# Finding the repulsion from two spectra

Two electrons share two identical sites. Each can hop between the sites, and two electrons on the same site repel each other with energy $U$. The curves are the exact solution of this model (the two-site Hubbard model) for a hopping energy of 0.1 Ha.

Three experiments would probe such a pair:

- **Light absorption** moves charge between the sites and gives the charge excitation.
- **Electron scattering** can exchange spins and gives the triplet excitation, which leaves the two spins parallel.
- **Photoemission and inverse photoemission** remove or add an electron. Together they give the dashed curve, the gap between addition and removal.

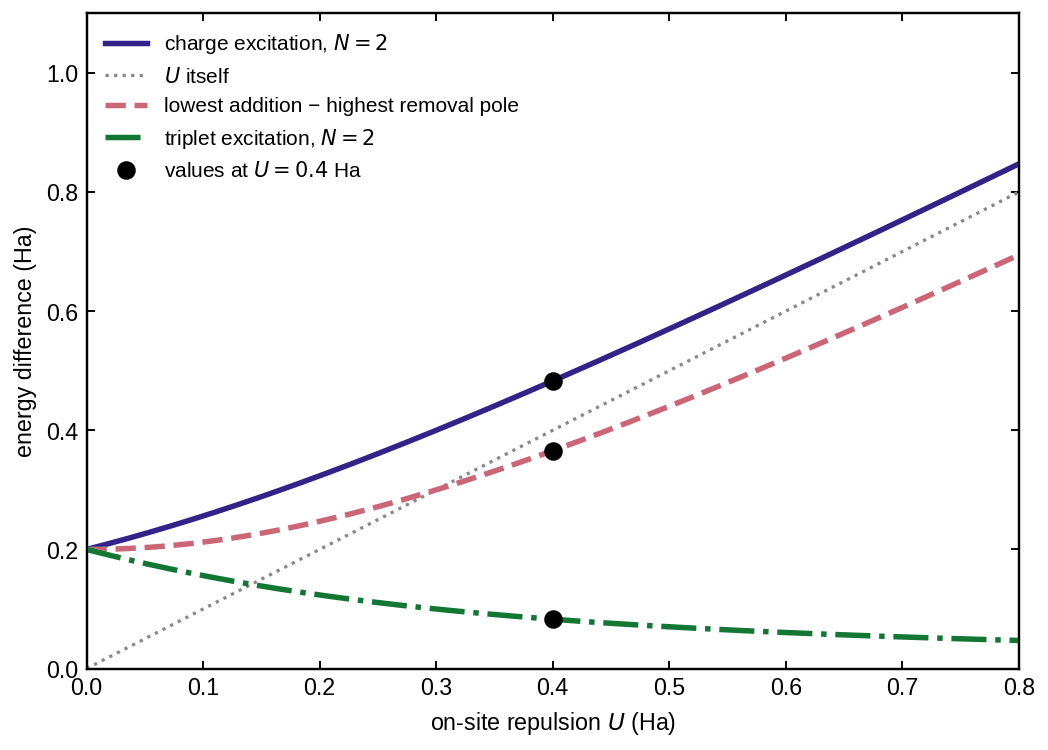

**Question.** You want to obtain $U$ from measured energies. Which recipe works at every $U$ drawn?

**A.** Take the gap between addition and removal.

**B.** Take the charge excitation energy.

**C.** Subtract the triplet excitation energy from the charge excitation energy.

**D.** Add the triplet excitation energy to the gap between addition and removal.

## Answer: C

Subtract the height of the lowest black dot from that of the highest, and compare the result with the dots' position on the horizontal axis. The same test works at the right edge: $0.85-0.05=0.80$ Ha. Everywhere, the solid curve lies above the dotted line by exactly the height of the green curve.

The reason lies in the two excited states. In the triplet, the Pauli principle keeps the parallel spins on different sites, so they pay no repulsion. In the charge-excited state, both electrons are always on the same site, with either site equally likely, so they pay the full $U$. In both states the effects of hopping cancel. Hopping does lower the ground state, but both excitations start from there, so its energy drops out of the difference. The recipe therefore needs no knowledge of the hopping energy.

## Why the others fail

**A.** The dashed curve meets the dotted line only once. To the left of that crossing the gap overestimates $U$; to the right it underestimates it. With one electron removed or added, the remaining electron or the single vacancy can hop freely. This lowers the energy of both final states and narrows the gap.

**B.** The solid curve stays above the dotted line throughout. Light must also supply the energy by which hopping has lowered the ground state below the triplet. This excess shrinks as $U$ grows, but is still about 0.05 Ha at the right edge.

**D.** At the left edge the sum is $0.2+0.2=0.4$ Ha, although $U$ is zero. At the right edge it is about $0.69+0.05=0.74$ Ha, which is too small. The sum is right at one value in between, but that agreement does not make it a method.